# Dynamical matrix from displacement fluctuations

## Setting and result

**Crystal.** $N$ cells with periodic boundaries, $s$ atoms per cell, $p=3s$. The potential energy $V$ is the second-order expansion of an interatomic potential, for instance of Tersoff form, about a stable minimum. Nuclei are classical, at temperature $T$.

**Conventions.** Displacements $u_l$ are counted from the minimum, and all atoms of a cell carry the phase of the cell:

$$u(q)=N^{-1/2}\sum_l u_l\,e^{-iq\cdot R_l},\qquad \Phi(q)=\sum_h F_h\,e^{-iq\cdot R_h},\qquad V=\tfrac12\sum_q u(q)^\dagger\Phi(q)u(q).$$

$F_h$ is the force-constant block between cells separated by $R_h=R_l-R_m$. With the diagonal mass matrix $M$, the dynamical matrix is $D=M^{-1/2}\Phi M^{-1/2}$, with eigenvalues $\omega^2$.

**Generic $q$.** Let $q$ and $-q$ differ by no reciprocal lattice vector. Since $u(-q)=u(q)^*$, the two terms of $V$ are equal and add up to $u^\dagger\Phi u$. The density of $u=u(q)$ is therefore

$$f(u)\propto e^{-u^\dagger\Phi u/k_BT}. \tag{1}$$

**Claims.** Let $G=\langle uu^\dagger\rangle-\langle u\rangle\langle u\rangle^\dagger$; here $\langle u\rangle=0$. From $n$ independent samples form $S=\frac1n\sum_k u_ku_k^\dagger$. Then

$$\Phi=k_BT\,G^{-1},\qquad \langle S^{-1}\rangle=\frac{n}{n-p}\,G^{-1}\quad(n>p),\qquad \frac{\delta\omega}{\omega}\simeq\frac1{2\sqrt n}\quad(n\gg p).$$

The unbiased estimator is $\hat\Phi=k_BT\,\frac{n-p}{n}\,S^{-1}$.

**Frequency estimator.** For a unit vector $\varepsilon$ with $D\varepsilon=\omega^2\varepsilon$, put $e=M^{-1/2}\varepsilon$. Then $\omega^2=e^\dagger\Phi e$, and the estimate is $\hat\omega^2=e^\dagger\hat\Phi e$. The symbol $\delta\omega$ is the standard deviation of $\hat\omega$.

## Derivation A: normal coordinates and geometry

**A1. Covariance.** Write $\Phi=\sum_j\lambda_je_je_j^\dagger$ with orthonormal $e_j$, $\lambda_j>0$, and $u=\sum_ja_je_j$. The energy in (1) is $\sum_j\lambda_j|a_j|^2$. Each $a_j$ holds two real quadratic coordinates, so equipartition gives $\lambda_j\langle|a_j|^2\rangle=k_BT$. The density factorises and is even in each $a_j$, so $\langle a_ia_j^*\rangle=0$ for $i\ne j$. Hence

$$G=\sum_j\frac{k_BT}{\lambda_j}\,e_je_j^\dagger=k_BT\,\Phi^{-1}.$$

**A2. Whitening.** Put $u_k=G^{1/2}z_k$. The components of $z_k$ are independent complex Gaussians with $\langle|z|^2\rangle=1$. Let $Z$ be the $p\times n$ matrix with columns $z_k$. For any fixed $e\neq0$,

$$e^\dagger S^{-1}e=n\,v^\dagger(ZZ^\dagger)^{-1}v,\qquad v=G^{-1/2}e,\qquad |v|^2=e^\dagger G^{-1}e.$$

A unitary rotation of the components leaves the law of $Z$ unchanged and can turn $v$ onto the first axis.

**A3. Distance.** By the Schur complement, $[(ZZ^\dagger)^{-1}]_{11}=1/d^2$. Here $d$ is the distance of the first row of $Z$ from the span of the other $p-1$ rows, in a space of $n$ complex dimensions. So $d^2$ is a sum of $m=n-p+1$ independent squared moduli, each exponentially distributed with mean 1. Its density is $x^{m-1}e^{-x}/\Gamma(m)$, which gives

$$\langle d^{-2}\rangle=\frac1{m-1}=\frac1{n-p},\qquad \langle d^{-4}\rangle=\frac1{(m-1)(m-2)}.$$

**A4. Bias.** Thus $\langle e^\dagger S^{-1}e\rangle=\frac{n}{n-p}\,e^\dagger G^{-1}e$ for every $e$. A Hermitian matrix is fixed by its quadratic forms, so the matrix statement follows.

**A5. Spread.** The estimate is $\hat\omega^2=\omega^2(n-p)/d^2$. For $n>p+1$ its relative variance is

$$\frac{m-1}{m-2}-1=\frac1{n-p-1}.$$

For $n\gg p$ this tends to $1/n$. Since $\delta\omega/\omega\simeq\frac12\,\delta(\omega^2)/\omega^2$, the frequency error is $1/(2\sqrt n)$.

How many samples does it take before the bias removed by the correction is smaller than the random error that remains? For $p=6$ (two atoms per cell) at generic $q$, the plot compares the relative bias $p/(n-p)$ of the uncorrected $\omega^2$ with the exact relative spread $1/\sqrt{n-p-1}$ of $\hat\omega^2$ and its limit $1/\sqrt n$. The bias falls below the exact spread at $n\approx$ 41 and then decreases faster, while the exact spread approaches its limit from above.

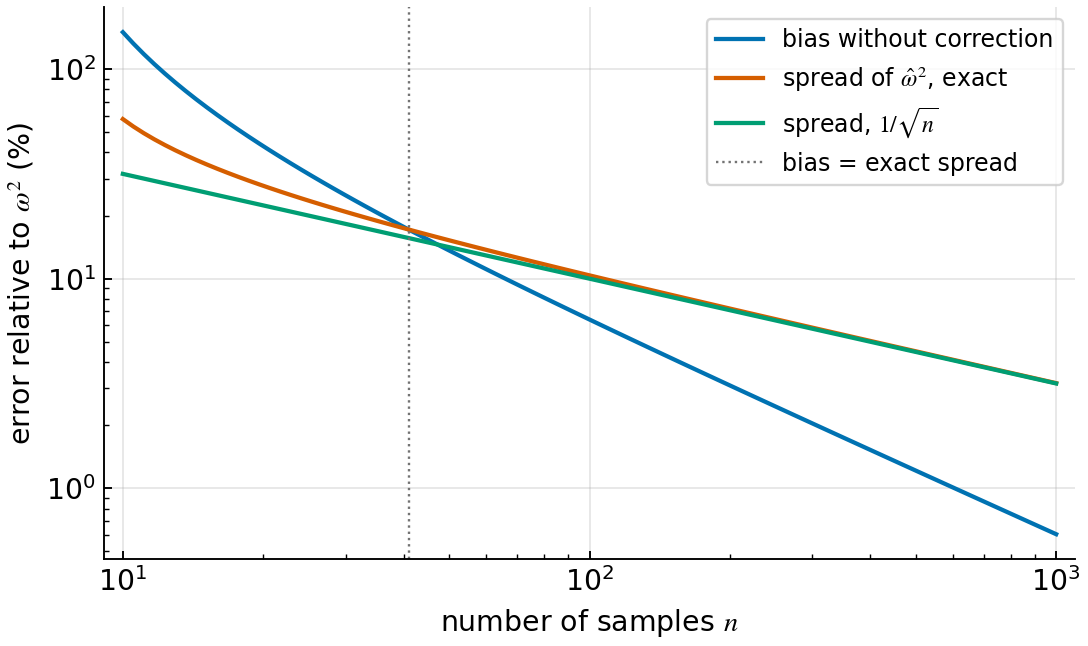

## Derivation B: integration by parts

No diagonalisation and no sampling distribution of $d$ is used. Treat $u$ and $u^*$ as independent in derivatives.

**B1. Covariance.** From (1), $\partial f/\partial u_i^*=-(\Phi u)_if/k_BT$. The integral of a total derivative vanishes:

$$0=\int\frac{\partial}{\partial u_i^*}\left(u_j^*f\right)=\delta_{ij}-\frac{\langle(\Phi u)_iu_j^*\rangle}{k_BT}.$$

This is $\Phi G=k_BT\,\mathbf 1$.

**B2. Bias.** Collect the samples as columns of a $p\times n$ matrix $U$, with $A=UU^\dagger=nS$. Their joint density is $w\propto e^{-\mathrm{tr}(G^{-1}A)}$, so $\partial w/\partial U_{ik}^*=-(G^{-1}U)_{ik}w$. Integrate the divergence

$$0=\int\sum_k\frac{\partial}{\partial U_{ik}^*}\left[(U^\dagger A^{-1})_{kj}\,w\right].$$

- The derivative of $w$ gives $-(G^{-1}UU^\dagger A^{-1})_{ij}=-(G^{-1})_{ij}$.
- The derivative of $U^\dagger$ gives $n(A^{-1})_{ij}$.
- With $\partial A_{ab}/\partial U_{ik}^*=U_{ak}\delta_{bi}$, the derivative of $A^{-1}$ gives $-\mathrm{tr}(A^{-1}UU^\dagger)(A^{-1})_{ij}=-p(A^{-1})_{ij}$.

Hence $(n-p)\langle A^{-1}\rangle=G^{-1}$, and $S^{-1}=nA^{-1}$ gives the factor $n/(n-p)$.

**B3. Surface term.** $A$ is singular where $U$ loses rank, a set of real codimension $2(n-p+1)$. A tube of radius $\epsilon$ around it has an area of order $\epsilon^{2(n-p)+1}$, while the field grows as $1/\epsilon$. The product vanishes with $\epsilon$ when $n>p$.

**B4. Spread.** To first order in $S-G$,

$$e^\dagger S^{-1}e\simeq\sigma-v^\dagger(S-G)v,\qquad v=G^{-1}e,\qquad \sigma=e^\dagger G^{-1}e=v^\dagger Gv.$$

Let $s_v=v^\dagger u$. Integration by parts, as in B1, gives $\langle u_ig\rangle=\sum_kG_{ik}\langle\partial g/\partial u_k^*\rangle$. With $g=s_v(s_v^*)^2$ it yields $\langle|s_v|^4\rangle=2\sigma\langle|s_v|^2\rangle=2\sigma^2$. So $|s_v|^2$ has variance $\sigma^2$, and its average over $n$ samples has variance $\sigma^2/n$. The relative error of $\hat\omega^2$ is $1/\sqrt n$, and that of $\hat\omega$ is $1/(2\sqrt n)$.

## Real wave vectors and $\Gamma$

If $q$ and $-q$ are equivalent, every phase is $\pm1$ and $u$ is real. The density is $e^{-u^T\Phi u/2k_BT}$, and $\Phi=k_BT\,G^{-1}$ still holds for positive definite $\Phi$. The sampling factors change:

- **Route A:** $d^2$ is a sum of $n-p+1$ squared real unit normals, so $\langle d^{-2}\rangle=1/(n-p-1)$.
- **Route B:** $A=UU^T$ depends on $U_{ik}$ through both factors. The extra term is $-(A^{-1})_{ij}$, and $n-p$ becomes $n-p-1$.

The bias is $n/(n-p-1)$ for $n>p+1$. A squared real Gaussian has relative variance 2, so $\delta\omega/\omega\simeq1/\sqrt{2n}$.

At $\Gamma$, $V$ is unchanged by three rigid translations, so $\Phi(0)$ has three zero eigenvalues and no inverse. Take a real $p\times(p-3)$ matrix $B$ with orthonormal columns orthogonal to the translations, and set $y=B^Tu$. Adding a translation to $u$ leaves $y$ unchanged, and $V$ depends on $u(0)$ through $y$. If no further zero modes exist,

$$\Phi(0)=k_BT\,B\,\langle yy^T\rangle^{-1}B^T.$$

The dimension is now $p-3$, so the bias becomes $n/(n-p+2)$.

## Subtracting a sampled mean

If the reference positions are shifted in such a way that $\langle u(q)\rangle\ne0$ at the chosen $q$, the sample mean $\bar u$ is subtracted. Rotate the sample index by a unitary matrix that makes the first column $\sqrt n\,\bar u$. The other $n-1$ columns are independent, with zero mean and covariance $G$. Dividing their summed products by $n-1$ replaces $n$ by $n-1$ in the bias formulas.

## Worked model

Take a zinc-blende model crystal with one Si atom (28.086 amu) and one C atom (12.011 amu) per cell, so $p=6$. Nearest neighbours are joined by assumed force constants $f_L=$ 200 N/m along the bond and $f_T=$ 50 N/m across it. The numbers below belong to this model.

With bond directions $n_j$ and $K_j=f_T\mathbf 1+(f_L-f_T)n_jn_j^T$, the blocks are

$$\Phi_{\rm SiSi}=\Phi_{\rm CC}=4b\,\mathbf 1,\qquad \Phi_{\rm SiC}=-\sum_{j=0}^3K_je^{-i\theta_j},\qquad b=\frac{f_L+2f_T}{3}.$$

Here $\theta_0=0$ and $\theta_j=q\cdot a_j$ for the primitive vectors $a_j$. The directions $n_0,\dots,n_3$ are $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$, $(-1,-1,1)$, each divided by $\sqrt3$, and $a_j$ is the difference between bond vectors $0$ and $j$.

At $(\theta_1,\theta_2,\theta_3)=(\pi/2,\pi,0)$ and 300 K:

| Quantity | Value |
|---|---|
| lowest $\omega$ | 6.46 × 10¹³ s⁻¹ |
| highest $\omega$ | 1.56 × 10¹⁴ s⁻¹ |
| $\sqrt{\mathrm{tr}\,G}$ | 0.0944 Å |
| $n/(n-p)$ for $n=$ 200 | 1.031 |
| mean excess of uncorrected $\omega^2$ | 3.09 % |
| $1/(2\sqrt n)$ | 3.54 % |

At $\Gamma$ the three translations have $\omega=0$. The other three modes have $\omega^2=4b(1/m_{\rm Si}+1/m_{\rm C})$, that is $\omega=$ 1.69 × 10¹⁴ s⁻¹.

## What each route assumes

**Both:** classical Boltzmann statistics, a harmonic $V$, independent samples, and $\Phi$ positive definite at the chosen $q$ or on the projected space at $\Gamma$.

**Route A** needs the quadratic form for its normal coordinates and the unitary invariance of Gaussian samples for its geometry. In return it gives the full distribution of $\hat\omega^2$, and hence its variance at finite $n$.

**Route B** needs a differentiable density and vanishing surface terms. Its bias holds at finite $n$; its spread rests on linearisation in $S-G$.

Step B1 also extends to an anharmonic $V$ at generic $q$, if surface terms vanish and $\langle u\rangle=0$. With the force $F=-\partial V/\partial u^*$ it reads $-\langle Fu^\dagger\rangle=k_BT\,\mathbf 1$. Minimising $\langle|F+\Phi u|^2\rangle$ over $\Phi$ gives $\Phi G=-\langle Fu^\dagger\rangle$. So $k_BT\,G^{-1}$ is then the least-squares harmonic fit to the forces at that temperature. The sampling factors do not carry over by this argument, since they used Gaussian samples.